Aharonov–Bohm caging and the π-flux lattice

A magnetic phase can cancel two-step hops between lattice sites. On the rhombic chain and the dice lattice the cancellation leaves flat bands and confines every excitation. On the square lattice one set of two-step hops survives, and the bands have Dirac points. All three results follow from the square of the Hamiltonian.

1. Premises and conventions

Each site carries one orbital, or one guided mode. All sites have the same on-site energy, which is set to zero. Hopping connects nearest neighbours alone. The matrix element for a hop from site l to site j is

⟨j|H|l⟩ = −t exp(iθ_jl), with t > 0 and θ_lj = −θ_jl.

The flux φ through a four-sided plaquette is the phase of the product of the four matrix elements met on going once around it. The factor (−t)⁴ is positive, so φ is the sum of the four phases θ, defined modulo 2π. A redefinition of the phase of a site state adds a phase to one hop of the loop and subtracts it from the next. The flux is therefore independent of such redefinitions. For a particle of charge q, φ = 2πΦ/Φ₀ with Φ₀ = h/|q|, up to the sign set by the direction of travel, so half a flux quantum means φ = π.

Lengths are counted in lattice steps, so the wave number k is a pure number.

2. Squaring a hub–rim Hamiltonian

In the rhombic chain and the dice lattice the sites form two groups, called hubs and rims, and each hop joins a hub to a rim. Let D be the matrix of hops from rims to hubs. With the hub amplitudes u written first and the rim amplitudes v second,

H(u, v) = (Dv, D†u).

Applying H twice to a state on the hubs gives H²(u, 0) = (DD†u, 0). The matrix DD† is Hermitian and has no negative eigenvalues, since u†DD†u = |D†u|².

Let DD†u = w²u with w > 0. Then

H(u, ±D†u/w) = (±DD†u/w, D†u) = (±wu, D†u) = ±w(u, ±D†u/w).

Each positive w thus gives a pair of energies, E = +w and E = −w.

Now take a state (u₀, v₀) orthogonal to all these pairs. Orthogonality to both members of a pair makes u₀ orthogonal to u and v₀ orthogonal to D†u. Hence u₀ lies in the space where DD† = 0, which gives |D†u₀|² = 0. For eigenvectors u with w = 0, D†u vanishes as well, so v₀ is orthogonal to D†u for every u, and Dv₀ = 0. Therefore H(u₀, v₀) = 0. All remaining states have E = 0.

The problem is reduced to finding DD†, whose elements are sums over two-step paths from hub to rim to hub.

3. The rhombic chain

Cell n contains a hub a_n and two rims b_n and c_n. Both rims are joined to a_n and to a_{n+1}. Choose the phases

⟨b_n|H|a_n⟩ = ⟨c_n|H|a_n⟩ = −t,
⟨a_{n+1}|H|b_n⟩ = −t exp(iφ/2),
⟨a_{n+1}|H|c_n⟩ = −t exp(−iφ/2).

The loop a_n → b_n → a_{n+1} → c_n → a_n has the product t⁴ exp(iφ/2) exp(iφ/2) = t⁴ exp(iφ), as required. The second factor is the complex conjugate of exp(−iφ/2), because the lower link is traversed backwards.

Two-step paths give the elements of DD†:

• From a hub back to itself there are four paths, one through each adjacent rim. Each contributes t², for a total of 4t².
• From a_n to a_{n+1} there are two paths, with the sum t² exp(iφ/2) + t² exp(−iφ/2) = 2t² cos(φ/2). This is real, so the reverse element is the same.
• No other pair of hubs shares a rim.

On hub amplitudes u_n = exp(ikn) this gives

w² = 4t² + 2t² cos(φ/2)[exp(ik) + exp(−ik)] = 4t²[1 + cos k cos(φ/2)].

Each cell has three sites, so there are three bands:

E = 0 and E = ±2t √(1 + cos k cos(φ/2)).

The zero band is flat for every φ. At φ = π, cos(φ/2) = 0 and all three bands are flat:

E = 0, ±2t.

4. From flat bands to caging

Suppose that DD† equals W² times the unit matrix. This holds for the rhombic chain at φ = π, with W = 2t. Let the state evolve along a coordinate z according to

i dψ/dz = Hψ.

For electrons z stands for time divided by ħ. For light in coupled waveguides it is the distance along the guides, as specified in section 8.

Start on a single hub, |a⟩. Since H²|a⟩ = W²|a⟩, the even terms of the exponential series form a cosine and the odd terms a sine:

ψ(z) = cos(Wz)|a⟩ − (i/W) sin(Wz) H|a⟩.

The vector H|a⟩ lies on the rims adjacent to the hub. On the rhombic chain there are four of them, each with an amplitude of modulus t. The probabilities are therefore

P_hub = cos²(2tz), P_each rim = (1/4) sin²(2tz).

Their sum is cos²(2tz) + sin²(2tz) = 1, so no other site is ever occupied. This confinement is Aharonov–Bohm caging.

Now start on a rim |r⟩. The vector H|r⟩ lies on hubs, so H³|r⟩ = W²H|r⟩. The series then gives

ψ(z) = |r⟩ + [cos(Wz) − 1] H²|r⟩/W² − (i/W) sin(Wz) H|r⟩.

The excitation goes no further than the hubs next to the starting rim and the rims next to those hubs. On the rhombic chain ⟨r|H²|r⟩ = 2t², because a rim has two hubs. The amplitude remaining on the starting rim is 1 + [cos(2tz) − 1]/2 = cos²(tz).

5. What a flux error does

Let φ differ from π, and write c = cos(φ/2) with 0 < |c| < 1. The group velocity in the upper band, in cells per unit of z, is

v = dE/dk = −t c sin k / √(1 + c cos k).

With x = cos k, v² = t²c²(1 − x²)/(1 + cx). This vanishes at x = ±1 and is positive in between, so its maximum lies at an interior stationary point. Setting the derivative to zero gives

−2x(1 + cx) − c(1 − x²) = 0, or cx² + 2x + c = 0.

The product of the two roots is 1, so one root lies between −1 and 1. It is x = (−1 + s)/c with s = √(1 − c²) = |sin(φ/2)|. At this root 1 − x² = −2x(1 + cx)/c, and hence

v_max² = −2t²cx = 2t²(1 − s).

Write φ = π + δ with |δ| < π. Then s = cos(δ/2), and 1 − cos(δ/2) = 2 sin²(δ/4) gives

v_max = 2t |sin(δ/4)|.

The lower band has the opposite slope at each k and the same maximum speed. As δ → 0 the speed goes to zero in proportion to |δ|. At φ = 0 the upper band is 2√2 t |cos(k/2)|, with slope of modulus √2 t |sin(k/2)| away from k = π. Its upper limit is √2 t, which the formula also gives for δ → −π.

6. The dice lattice

Place hubs on a triangular lattice with basis vectors a₁ and a₂, and place a rim at the centre of every triangle. Each rim is joined to the three corners of its triangle. Six triangles meet at a hub, so each hub has six rims. There are two triangles, and hence two rims, per hub. Two neighbouring hubs share one triangle edge. The two rims on either side of that edge complete a rhombus with them.

A flux π through every rhombus can be realised with real hops −tσ, where σ = ±1. For the hub position r = m a₁ + n a₂, choose:

• triangle with corners r, r + a₁, r + a₂: σ = 1, −1, (−1)^m;
• triangle with corners r + a₁, r + a₂, r + a₁ + a₂: σ = (−1)^m, 1, 1.

The product of the four signs around a rhombus must be −1. There are three edge directions to check:

• edge from r to r + a₁: (−1) · 1 = −1;
• edge from r to r + a₂: (−1)^m · (−1)^(m−1) = −1;
• edge from r + a₁ to r + a₂: −(−1)^m · (−1)^m = −1.

In the second line, the adjacent triangle of the other kind belongs to the position r − a₁, which changes m to m − 1.

Now form DD†. Each hub has six return paths, with the sum 6t². Two neighbouring hubs are joined by two paths through the two rims of their rhombus. The products of signs on these paths are opposite, so the paths cancel. Hubs that are not neighbours share no triangle and no path. Thus DD† is 6t² times the unit matrix, and section 2 gives

E = 0, ±√6 t.

With one hub and two rims per elementary cell, each of the three levels holds one state per hub. Section 4 applies with W = √6 t, so the dice lattice at half a flux quantum is also caged.

7. The square lattice with flux π

On a square lattice with sites |x, y⟩, define the hops

T₁|x, y⟩ = |x + 1, y⟩, T₂|x, y⟩ = (−1)^x |x, y + 1⟩.

Stepping right and then up gives the sign (−1)^(x+1), while stepping up and then right gives (−1)^x. Hence T₁T₂ = −T₂T₁, which is flux π through each square. Let X = T₁ + T₁† and Y = T₂ + T₂†, so that H = −t(X + Y). Multiplying T₁T₂ = −T₂T₁ on both sides by T₂† shows that T₁ also anticommutes with T₂†. Taking adjoints covers the remaining pairs, so XY + YX = 0 and

H² = t²(X² + Y²).

The diagonal two-step hops have cancelled. The straight hops T₁² and T₂², which move a particle by two sites along an axis, have one path each and no partner to cancel them. The argument for caging therefore does not carry over.

To find the bands, use the plane wave |k₁, k₂⟩ with amplitudes exp(ik₁x + ik₂y). The operator X multiplies it by 2 cos k₁. The sign (−1)^x in Y shifts k₁ by π, so Y|k₁, k₂⟩ = 2 cos k₂ |k₁ + π, k₂⟩. In the basis |k₁, k₂⟩, |k₁ + π, k₂⟩ the Hamiltonian is

H = −2t × [[cos k₁, cos k₂], [cos k₂, −cos k₁]].

Its trace is zero and its determinant is −4t²(cos² k₁ + cos² k₂). Therefore

E = ±2t √(cos² k₁ + cos² k₂).

Since k₁ and k₁ + π occur in the same matrix, k₁ runs over an interval of length π and k₂ over one of length 2π. The bands touch where both cosines vanish, at k₁ = π/2 and k₂ = ±π/2. At a small displacement (q₁, q₂) from either point each squared cosine becomes a squared sine, and to first order

E = ±2t √(q₁² + q₂²).

These are two Dirac cones of slope 2t.

8. Illustration: a rhombic waveguide array

Take a model array of identical, lossless, single-mode waveguides on a photonic chip, arranged as a long rhombic chain. Let z be the distance along the guides. After the common factor exp(iβz) is removed, with β the propagation constant of one guide, the mode amplitudes are taken to obey i dψ/dz = Hψ. Here t is replaced by the coupling κ, and the synthetic flux φ is built into the coupling phases. The squared modulus of an amplitude is the power in that guide.

The assumed coupling is κ = 0.5 per mm, and the array is 12 mm long. Unit power enters one hub guide far from the ends of the chain.

At φ = π the power has left the hub completely where 2κz = π/2, at z = 1.57 mm. It has returned completely where 2κz = π, at z = 3.14 mm. At the output face the hub holds cos²(2κL) = 0.712 of the power, and each of its four rims holds 0.0720. All other guides are dark.

For other fluxes, the even part of the exponential series gives the amplitude on a hub n cells away. It is the average of exp(ikn) cos(Ez) over k from −π to π, where E is the upper band with t replaced by κ. At φ = 0 and n = 0 this average is the Bessel function J₀(2√2 κz), so the launch hub holds 0.0298 of the power at the output. The fastest group velocity, √2 κ, corresponds to 8.49 cells over the length of the array.

Let the flux now miss π by an assumed error δ = 0.1 rad in every rhombus. The same average gives 0.679 of the power on the launch hub and 0.00639 on each neighbouring hub. The cage therefore leaks. The maximum group velocity, 2κ sin(δ/4), is 0.0250 cells per mm, which corresponds to 0.300 cells over the array.

The average of cos(Ez) over k, when squared, gives the power on the launch hub, plotted here against z for κ = 0.5 per mm at φ = π, at φ = 0 and, to make the leak plainer, at a larger flux error δ = 0.5 rad. At φ = π the power returns completely each time, whereas with the flux error each return is weaker than the last. At φ = 0 most of the power leaves the hub at once and only weak returns follow.

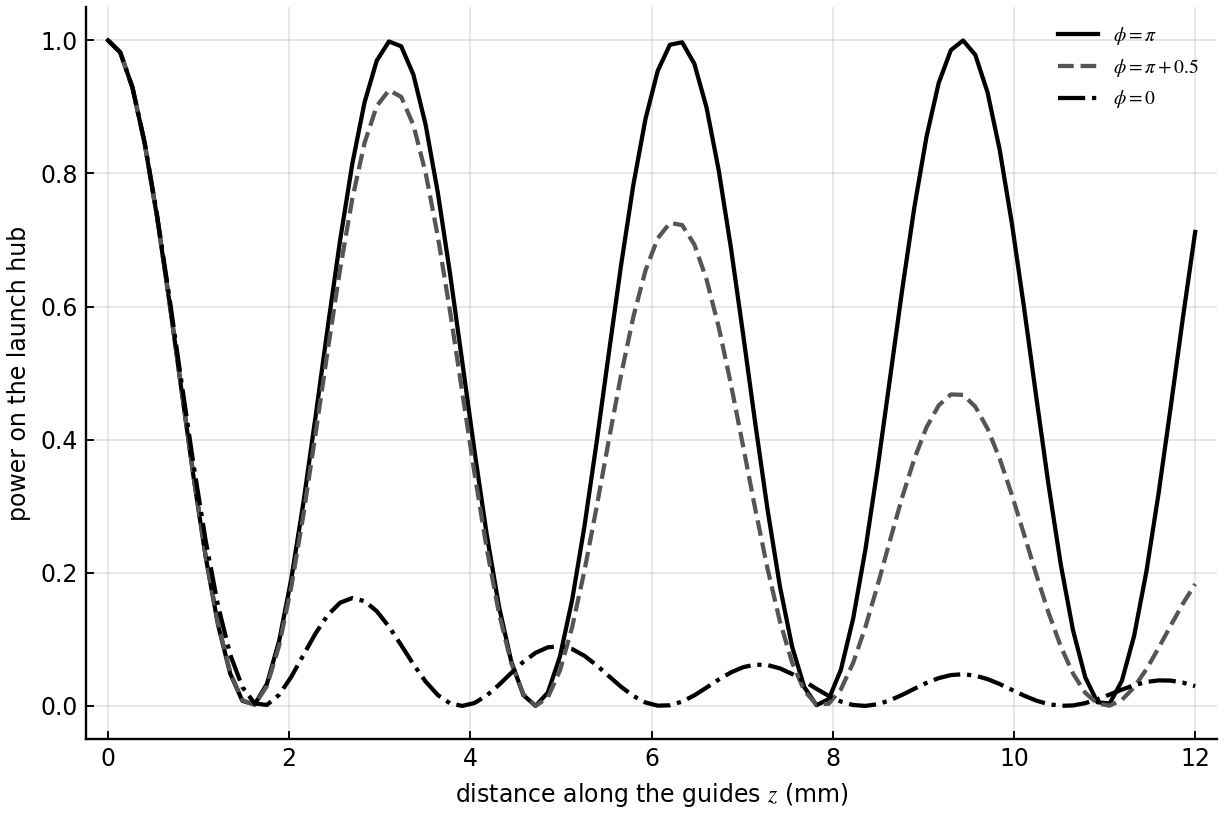

